\section*{Gaps in a TiO$_2$ coating grown from random defects on a boron nitride nanotube}

\subsection*{Problem}

TiO$_2$ is grown by atomic layer deposition on boron nitride nanotubes of length $L=2000$ nm and radius $R=2$ nm. All results refer to the following model.

\begin{enumerate}
\item The oxide nucleates at point defects of the wall. The intact wall and the tube ends start no islands. Each short axial element $dx$ holds a defect with probability $\lambda\,dx$, independently of all other elements (a Poisson process), with an assumed density $\lambda=0.04$ nm$^{-1}$.
\item All islands start together in the first cycle. The self-limiting reactions advance each island edge by an assumed $g=0.05$ nm per cycle, so that after $n$ cycles it has moved by $h=gn$.
\item The tube is thin: an island born at $x$ is a sleeve covering $[x-h,\,x+h]$. Sleeves merge where they meet, and their outer edges move on unchanged.
\end{enumerate}

A gap is a maximal connected stretch of bare tube.

(a) For $n=400$, find the bare fraction of an unbounded tube, the mean number of gaps in a length $L$ of it, and the mean lengths of gaps and coated segments.

(b) Find the mean number of gaps and the bare fraction for a tube that ends at $0$ and $L$.

(c) Bracket the smallest number of cycles for which such a tube has a gap with probability at most $\varepsilon=0.01$.

(d) Let the islands instead spread equally in all directions along the wall. Find the bare fraction for (a) and a sufficient number of cycles for (c).

\subsection*{Solution}

\paragraph{Where the exponential comes from.}
Divide an interval of length $\ell$ into $m$ equal cells. For large $m$ each is free of defects with probability $1-\lambda\ell/m$, and independence lets these probabilities multiply. The interval is empty with probability
\begin{equation}\label{eq:void}
P_0(\ell)=\lim_{m\to\infty}\left(1-\frac{\lambda\ell}{m}\right)^m=e^{-\lambda\ell}.
\end{equation}

\paragraph{Why overlaps need no correction.}
A point $z$ is bare if and only if no defect lies in $[z-h,\,z+h]$. This condition concerns the defect positions and holds however the sleeves have merged. The mean bare fraction is the probability that a point is bare, so Eq.~\eqref{eq:void} with $\ell=2h$ gives
\begin{equation}\label{eq:f}
f=e^{-2\lambda h}.
\end{equation}
Here $h=0.05\ \mathrm{nm}\times400=20$ nm, so $2\lambda h=1.60$ and $f=0.202$.

\paragraph{Why the gap count has the prefactor $\lambda$.}
Each gap has two edges; count it once, by its left edge. That edge is the right edge of a sleeve. The sleeve born at $x$ ends at $x+h$, and this point borders a gap if no further defect lies in $(x,\,x+2h]$. By independence, the defect at $x$ does not alter the probability of that event. Multiplying it by the density of defects gives the gap density $\nu$ and the mean number $N$ of gaps that begin in a length $L$:
\begin{equation}\label{eq:N}
\nu=\lambda e^{-2\lambda h},\qquad N=\nu L=\lambda L\,e^{-2\lambda h}.
\end{equation}
With $\lambda L=0.04\ \mathrm{nm}^{-1}\times2000\ \mathrm{nm}=80$, this is $N=16.2$.

\paragraph{What ``in a length $L$'' means.}
A window of length $L$ also meets a gap that began before the window, whenever its left boundary is bare. This has probability $f$. The mean number of gaps that are wholly or partly in the window is therefore $N+f=16.4$.

\paragraph{Why the mean gap does not shrink.}
By Eq.~\eqref{eq:void}, the spacing $s$ from one defect to the next exceeds $\ell$ with probability $e^{-\lambda\ell}$. A spacing $s>2h$ leaves a gap of width $s-2h$. Among the gaps still open, the fraction wider than $w$ is
\begin{equation}\label{eq:w}
\frac{e^{-\lambda(2h+w)}}{e^{-2\lambda h}}=e^{-\lambda w},
\qquad
\bar w=\int_0^\infty e^{-\lambda w}\,dw=\frac1\lambda .
\end{equation}
Every gap narrows, but the narrow ones close and drop out of the average, which leaves the distribution independent of $h$. The mean width is $\bar w=25$ nm, and $\nu\bar w$ reproduces Eq.~\eqref{eq:f}. Coated segments alternate with gaps and have the same density $\nu$, so their mean length is
\begin{equation}
\bar c=\frac{1-f}{\nu}=\frac{e^{2\lambda h}-1}{\lambda}=98.8\ \mathrm{nm}.
\end{equation}
This completes (a).

\paragraph{What the ends change.}
For (b), take $L\ge 2h$ and again count left edges. A defect at $x<L-2h$ needs an empty stretch of length $2h$ to its right, as before. For $L-2h<x<L-h$ the stretch that must be empty has the shorter length $L-x$, because no defects lie beyond the tube. For $x>L-h$ the sleeve reaches the end and opens no gap. One more gap begins at $0$ if $[0,h]$ is empty. The mean count is
\begin{equation}\label{eq:NL}
\begin{aligned}
N_L&=\lambda(L-2h)e^{-2\lambda h}
+\int_{L-2h}^{L-h}\lambda e^{-\lambda(L-x)}\,dx+e^{-\lambda h}\\
&=\bigl[\lambda(L-2h)-1\bigr]e^{-2\lambda h}+2e^{-\lambda h}.
\end{aligned}
\end{equation}
At $h=0$ this is $\lambda L+1$, the mean number of pieces into which the defects cut the tube. A point at distance $z<h$ from an end can be reached from a stretch of length $z+h$, so the mean bare length is
\begin{equation}\label{eq:B}
\begin{aligned}
B&=(L-2h)e^{-2\lambda h}+2\int_0^h e^{-\lambda(z+h)}\,dz\\
&=(L-2h)e^{-2\lambda h}+\frac{2}{\lambda}\left(e^{-\lambda h}-e^{-2\lambda h}\right).
\end{aligned}
\end{equation}
The data give $N_L=16.5$, $B=408$ nm and $B/L=0.204$.

\paragraph{How bare length and gap count are linked.}
When $h$ grows by $dh$, each gap boundary removes a bare length $dh$, unless that boundary is a tube end. There are on average $2N_L$ boundaries, of which $2e^{-\lambda h}$ are tube ends. Hence
\begin{equation}
\frac{dB}{dh}=-2\left(N_L-e^{-\lambda h}\right),
\end{equation}
which Eqs.~\eqref{eq:NL} and \eqref{eq:B} satisfy. On the unbounded tube the same argument gives $df/dh=-2\nu$.

\paragraph{From a mean count to a probability.}
Let $P$ be the probability that a tube has at least one gap. Each such tube contributes at least one to the count, so $P\le N_L$. A tube with a bare end has a gap, and the two end intervals of length $h$ are empty independently when $L\ge2h$. Together,
\begin{equation}\label{eq:bounds}
1-\left(1-e^{-\lambda h}\right)^2\le P\le N_L .
\end{equation}
Both bounds fall as $h$ grows; for the upper one,
\begin{equation}
\frac{dN_L}{dh}=-2\lambda\left[\lambda(L-2h)e^{-2\lambda h}+e^{-\lambda h}\right]<0 .
\end{equation}
Setting the lower bound equal to $\varepsilon$ gives the necessary advance
\begin{equation}
h_-=-\frac1\lambda\ln\left(1-\sqrt{1-\varepsilon}\right)=132.4\ \mathrm{nm}.
\end{equation}
Solving $N_L=\varepsilon$ numerically gives the sufficient advance $h_+=135.9$ nm. Both satisfy $2h<L$. Dividing by $g$ and rounding up answers (c): the smallest number of cycles lies between 2648 and 2719.

\paragraph{Why Eq.~\eqref{eq:N} does not settle (c).}
Setting $N=\varepsilon$ gives $h=\ln(\lambda L/\varepsilon)/(2\lambda)=112.3$ nm, or 2247 cycles. At that cycle count Eq.~\eqref{eq:bounds} gives $P\ge0.0222$, more than twice the target. An end is approached from one side and stays bare with probability $e^{-\lambda h}$, against $e^{-2\lambda h}$ for an interior point. The ratio of the two counts is
\begin{equation}
\frac{N_L}{N}=1+\frac{2e^{\lambda h}-2\lambda h-1}{\lambda L},
\end{equation}
so a tube is long, for the purpose of counting gaps, when $\lambda L\gg2e^{\lambda h}$. The ratio is 1.02 after 400 cycles and 3.11 after 2247 cycles.

When do the ends, rather than the interior, decide whether the tube still has a gap? The plot shows $N$ and the two bounds on $P$ against the number of cycles for $L=2000$ nm, $\lambda=0.04$ nm$^{-1}$ and $g=0.05$ nm: $N_L$ first follows $N$, then bends towards the lower bound, the probability of a bare end, which falls only as $2e^{-\lambda h}$ at large $h$. The ends already dominate when $N$ reaches $\varepsilon=0.01$ at 2247 cycles, and the two bounds cross the target later and close together, at 2648 and 2719 cycles.

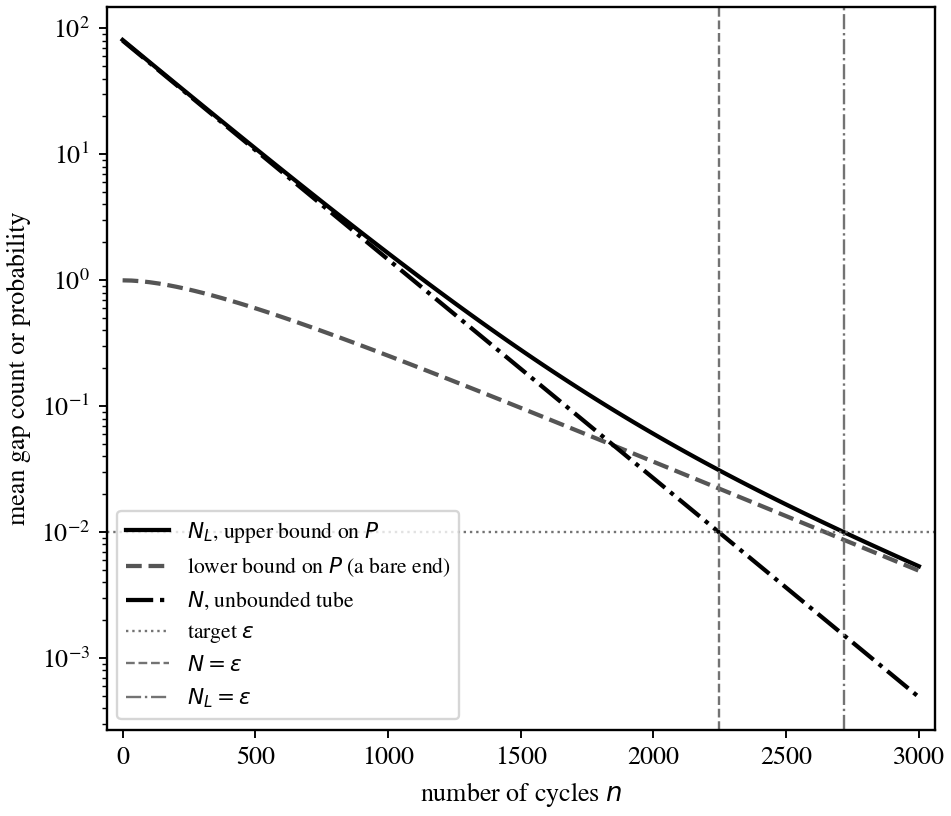

\paragraph{What ``thin'' means.}
For (d), unroll the wall into a strip $|y|\le b$, with $b=\pi R=6.28$ nm, centred on the point under test. Take the defects to be uniform around the circumference, with areal density $\lambda/(2b)$. The point is bare if no defect lies within a distance $h$ along the wall. For $h\ge b$ that region has the area
\begin{equation}
A=\int_{-b}^{b}2\sqrt{h^2-y^2}\,dy
=2b\sqrt{h^2-b^2}+2h^2\arcsin\frac bh .
\end{equation}
The argument of Eq.~\eqref{eq:void}, applied to cells of area, gives for the unbounded tube
\begin{equation}
f_{\mathrm{cyl}}=e^{-\lambda\ell_{\mathrm{eff}}},\qquad
\ell_{\mathrm{eff}}=\frac{A}{2b}=2h-\frac{b^2}{3h}+O\!\left(\frac{b^4}{h^3}\right).
\end{equation}
Equation~\eqref{eq:f} is recovered when $b\ll h$ and $\lambda b^2/(3h)\ll1$. After 400 cycles the full expression for $A$ gives $\ell_{\mathrm{eff}}=39.3$ nm and $f_{\mathrm{cyl}}=0.207$, against $f=0.202$ for sleeves.

Each island contains a complete sleeve of half-length $\sqrt{h^2-b^2}$, and the wall is covered if these sleeves cover the tube. The target of (c) is therefore met once
\begin{equation}
h\ge\sqrt{h_+^2+b^2}=136.1\ \mathrm{nm},
\end{equation}
for which 2722 cycles suffice.